# Bohm speed with negative ions

Positive ions must enter an electronegative sheath with a minimum speed if the potential is to fall monotonically to the wall. For cold positive ions of mass $M$, with electrons and negative ions in Boltzmann equilibrium, the condition is

$$u\ \ge\ u_B=\sqrt{\frac{eT_e}{M}\,\frac{1+\alpha_s}{1+\gamma\alpha_s}},\qquad \alpha_s=\frac{n_{-s}}{n_{es}},\qquad \gamma=\frac{T_e}{T_-}.$$

The index $s$ marks values at the sheath edge. Temperatures are in volts, so that $eT_e$ is an energy. The condition is necessary: a slower entry rules out a monotonic sheath. Whether the threshold speed also suffices is a separate question, which is settled below for a model of CF$_3^+$ ions in a CF$_4$ capacitive reactor.

## Common model and conventions

The sheath is planar, and $x$ increases towards the wall. The potential $\phi$ is steady, so the model leaves out its radio-frequency modulation. All ions carry one elementary charge, and there is one species of positive ion.

On the scale of the sheath, the edge is the limit $x\to-\infty$. There $\phi\to0$, the field vanishes and the plasma is neutral:

$$n_{is}=n_{es}+n_{-s}=n_{es}(1+\alpha_s).$$

Electrons and negative ions follow

$$n_e=n_{es}\,e^{\phi/T_e},\qquad n_-=\alpha_s n_{es}\,e^{\phi/T_-}.$$

Both densities fall as $\phi$ becomes negative. The mass of the negative ions does not enter these relations.

## Route 1: the energy integral of the steady sheath

This route follows the ions through the potential drop and integrates Poisson's equation once, without assuming that the drop is small.

**Step 1: ion density.** Let $\eta=-\phi/T_e\ge0$ be the scaled potential drop, and let $v$ be the local ion speed. Without collisions or ionisation in the sheath, energy and flux are conserved:

$$\tfrac12Mv^2=\tfrac12Mu^2+eT_e\eta,\qquad n_iv=n_{is}u.$$

With the scaled entry speed $w=u/\sqrt{eT_e/M}$, eliminating $v$ gives

$$n_i=n_{es}(1+\alpha_s)\left(1+\frac{2\eta}{w^2}\right)^{-1/2}.$$

**Step 2: Poisson's equation.** Measure distance as $\xi=x/\lambda_e$, with $\lambda_e^2=\varepsilon_0T_e/(en_{es})$. Poisson's equation, $\phi''=-(e/\varepsilon_0)(n_i-n_e-n_-)$, becomes

$$\frac{d^2\eta}{d\xi^2}=\rho(\eta)=(1+\alpha_s)\left(1+\frac{2\eta}{w^2}\right)^{-1/2}-e^{-\eta}-\alpha_se^{-\gamma\eta}.$$

Here $\rho$ is the net charge density divided by $en_{es}$.

**Step 3: first integral.** Multiply by $d\eta/d\xi$ and integrate from the edge, where $\eta$ and $d\eta/d\xi$ vanish:

$$\frac12\left(\frac{d\eta}{d\xi}\right)^2=S(\eta),$$

$$S(\eta)=(1+\alpha_s)w^2\left[\sqrt{1+\frac{2\eta}{w^2}}-1\right]+e^{-\eta}-1+\frac{\alpha_s}{\gamma}\left(e^{-\gamma\eta}-1\right).$$

The left side is a square, so $S$ cannot be negative at any potential that the sheath passes through.

**Step 4: the start of the sheath.** Expand $S$ for small $\eta$. The constant term vanishes. The linear term is $(1+\alpha_s)-1-\alpha_s=0$, which expresses neutrality at the edge. The first surviving term is

$$S(\eta)=\frac12\left[1+\gamma\alpha_s-\frac{1+\alpha_s}{w^2}\right]\eta^2+O(\eta^3).$$

A monotonic sheath starts at $\eta=0$ and passes continuously through all small positive $\eta$. If the bracket were negative, $S$ would be negative there, and no real field could satisfy the first integral. Hence

$$1+\gamma\alpha_s-\frac{1+\alpha_s}{w^2}\ge0
\quad\Longrightarrow\quad
w^2\ge\frac{1+\alpha_s}{1+\gamma\alpha_s}.$$

Restoring $u=w\sqrt{eT_e/M}$ gives $u\ge u_B$.

The bracket compares two rates of density loss. Acceleration thins the positive ions at the relative rate $1/w^2$ per unit of $\eta$. Repulsion thins the negative charge at the relative rate $(1+\gamma\alpha_s)/(1+\alpha_s)$. The positive ions must not thin faster than the negative charge at the start of the sheath.

## Route 2: ion waves that stand in the flow

This route starts from time-dependent waves in a uniform plasma. It asks which waves remain at rest relative to the wall when the ions stream past.

**Step 1: small waves in the ion frame.** Move with the ions at speed $u$, using $X=x-ut$. In this frame the unperturbed ions are at rest. Let $n_1$, $v_1$ and $\phi_1$ be small perturbations of ion density, velocity and potential, all proportional to $e^{i(kX-\omega t)}$. Continuity and the equation of motion give

$$-i\omega n_1+ikn_{is}v_1=0,\qquad -i\omega Mv_1=-ike\phi_1.$$

Therefore

$$n_1=\frac{n_{is}ek^2}{M\omega^2}\phi_1.$$

**Step 2: response of the negative charge.** The Boltzmann relations tie density to potential at the same place and time, so they have the same form in both frames. To first order, the combined density of electrons and negative ions changes by

$$\left(\frac{n_{es}}{T_e}+\frac{n_{-s}}{T_-}\right)\phi_1=\frac{\varepsilon_0}{e\lambda^2}\phi_1,
\qquad
\lambda^2=\frac{\varepsilon_0T_e}{en_{es}(1+\gamma\alpha_s)}.$$

The length $\lambda$ is the screening length of electrons and negative ions together.

**Step 3: dispersion relation.** Poisson's equation reads

$$\varepsilon_0k^2\phi_1=e\left[\frac{n_{is}ek^2}{M\omega^2}-\frac{\varepsilon_0}{e\lambda^2}\right]\phi_1.$$

For a nonzero $\phi_1$ this yields

$$\omega^2=\frac{c^2k^2}{1+k^2\lambda^2},\qquad
c^2=\frac{n_{is}e^2\lambda^2}{\varepsilon_0M}=\frac{eT_e}{M}\,\frac{1+\alpha_s}{1+\gamma\alpha_s}.$$

The phase speed tends to $c$ for long waves and decreases towards zero as $k$ grows.

**Step 4: return to the wall frame.** Since $kX-\omega t=kx-(\omega+ku)t$, a pattern is steady in the wall frame when $\omega=-ku$. The wave then runs upstream as fast as the ions carry it downstream. Inserting this into the dispersion relation gives

$$k^2=\frac{1}{\lambda^2}\left(\frac{c^2}{u^2}-1\right).$$

There are three cases:

- **$u<c$:** $k$ is real. The steady perturbation is a combination of $\sin kx$ and $\cos kx$. It oscillates and does not die away upstream, so it cannot join the plasma to a monotonic sheath.
- **$u>c$:** $k$ is imaginary. The steady perturbations are $e^{\pm\kappa x}$, with $\kappa^2=(1-c^2/u^2)/\lambda^2$. The solution $e^{\kappa x}$ vanishes upstream and grows monotonically towards the wall.
- **$u=c$:** $k=0$. The linear equations do not decide this case, so they do not exclude it.

A monotonic sheath therefore requires $u\ge c$. The wave speed $c$ is the same expression as $u_B$.

## What each route assumes

Both routes assume cold positive ions of one species, Boltzmann electrons and negative ions, planar geometry, and an edge with zero field and zero net charge. Beyond that, their premises differ.

| | Route 1 | Route 2 |
|---|---|---|
| Time dependence | steady from the start | waves first, steady pattern afterwards |
| Size of potential drop | arbitrary | small, near the edge |
| Ion motion | energy and flux conserved through the sheath | linearised continuity and force equations |
| Background | neutrality needed at the edge | uniform plasma over the extent of the perturbation |
| Reason for rejecting slow ions | squared field would be negative | perturbation would oscillate |

Route 1 needs ion motion without collisions or ionisation across the potential range to which $S$ is applied. In return, it can test a whole sheath. Route 2 needs no collisions or ionisation in the region of the small perturbation. It also assumes that the linear equations govern the upstream tail and that the Boltzmann relations hold during the wave motion. In return, it supplies the length over which the perturbation oscillates or grows.

## Limits of the formula

With $\alpha_s=0$, the threshold is $\sqrt{eT_e/M}$. With $\gamma=1$ it has the same value for every $\alpha_s$, because both negative species then respond equally to the potential. For $\alpha_s>0$ and $\gamma>1$, the denominator exceeds the numerator and the threshold falls. As $\alpha_s\to\infty$ at fixed $\gamma$, it tends to $\sqrt{eT_-/M}$.

## Numbers for the CF$_3^+$ model

Take an ion mass of 69.0 amu and $\alpha_s=$ 0.01. The assumed temperatures are $T_e=$ 3 V and $T_-=$ 0.3 V, hence $\gamma=$ 10. The assumed electron density at the edge is 10¹⁶ m$^{-3}$. The following results belong to this model.

| Quantity | Value |
|---|---|
| Threshold without negative ions | 2050 m/s |
| Threshold $u_B$ with negative ions | 1960 m/s |
| Ion energy at $u_B$ | 1.38 eV |
| Ion current density $en_{is}u_B$ | 3.18 A/m$^2$ |
| Screening length $\lambda$ | 0.123 mm |

The negative ions lower the threshold by 4.18 percent. At fixed $n_{es}$, the current density in the table is the smallest that the entry condition permits.

Two trial speeds show the change of behaviour. At 0.8 $u_B$, the linear perturbation oscillates with a wavelength of 1.03 mm. At 1.2 $u_B$, it grows by a factor $e$ over 0.222 mm.

## Does the threshold speed carry the whole sheath?

The entry condition concerns the start of the sheath. To test the rest at $u=u_B$, define

$$a=\frac{1+\gamma\alpha_s}{1+\alpha_s},\qquad d=\frac{(\gamma-1)^2\alpha_s}{(1+\alpha_s)^2}.$$

At threshold $1/w^2=a$. The relative positive-ion density is $(1+2a\eta)^{-1/2}$, and its logarithmic decay rate is $a/(1+2a\eta)$. The logarithmic decay rate of the total negative charge is

$$r(\eta)=\frac{1+\gamma\alpha_se^{-(\gamma-1)\eta}}{1+\alpha_se^{-(\gamma-1)\eta}}.$$

Both relative densities start at 1. If $r$ exceeds the positive-ion rate for all $\eta>0$, the net charge is positive throughout.

Write $r=1+(\gamma-1)q$, where $q$ is the negative-ion fraction of the negative charge. Then $q'=-(\gamma-1)q(1-q)$ and $q''=(\gamma-1)^2q(1-q)(1-2q)$. For $\gamma>1$ and $\alpha_s<1$, $q$ stays below $1/2$, so $r$ is convex. It therefore lies on or above its tangent at the edge:

$$r(\eta)\ge a-d\eta.$$

Comparing this line with the positive-ion rate gives

$$(a-d\eta)(1+2a\eta)-a=\eta\,(2a^2-d-2ad\eta).$$

This is positive for $0<\eta<\eta_1=(2a^2-d)/(2ad)$, provided $2a^2>d$. For $\eta\ge\eta_2=(a-1)/(2a)$, the positive-ion rate is at most 1, while $r>1$. The two ranges cover all positive $\eta$ if $\eta_2<\eta_1$.

In the CF$_3^+$ model, $\eta_2=$ 0.0409 and $\eta_1=$ 0.913. The ranges overlap, so the net charge is positive at every $\eta>0$. Since $S$ is the integral of $\rho$, it is positive too, and the threshold speed supports a monotonic sheath. A faster entry raises $n_i$ at each fixed $\eta$, so it supports one as well. In this model $u\ge u_B$ is both necessary and sufficient.

The plot below shows $S(\eta)$ for three entry speeds, with $\alpha_s=$ 0.01 and $\gamma=$ 10 held fixed. At 0.8 $u_B$ the curve drops below zero as soon as it leaves the edge, which no real field allows. At $u_B$ and at 1.2 $u_B$ it rises from zero and stays positive, with the flatter start at the threshold speed.

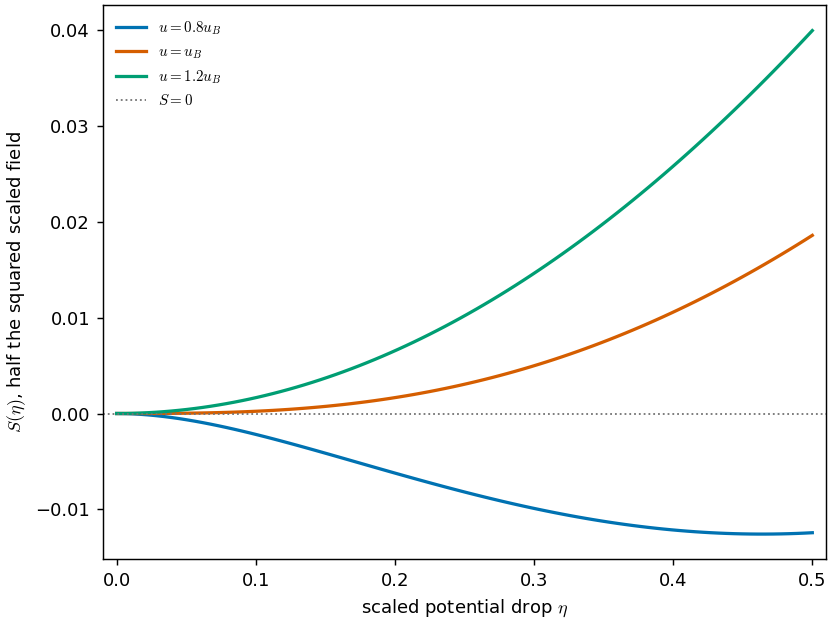

Colder negative ions can change that conclusion. At threshold the quadratic term of $S$ vanishes, leaving

$$S(\eta)=\frac{(1+\alpha_s)(2a^2-d)}{6}\,\eta^3+O(\eta^4).$$

Lower the assumed $T_-$ to 0.15 V and keep the other inputs. Then $2a^2=$ 2.82 and $d=$ 3.54, so the cubic term is negative. The squared field would be negative just inside the edge, and no monotonic sheath exists at $u=u_B$. The inequality remains necessary, but equality no longer suffices.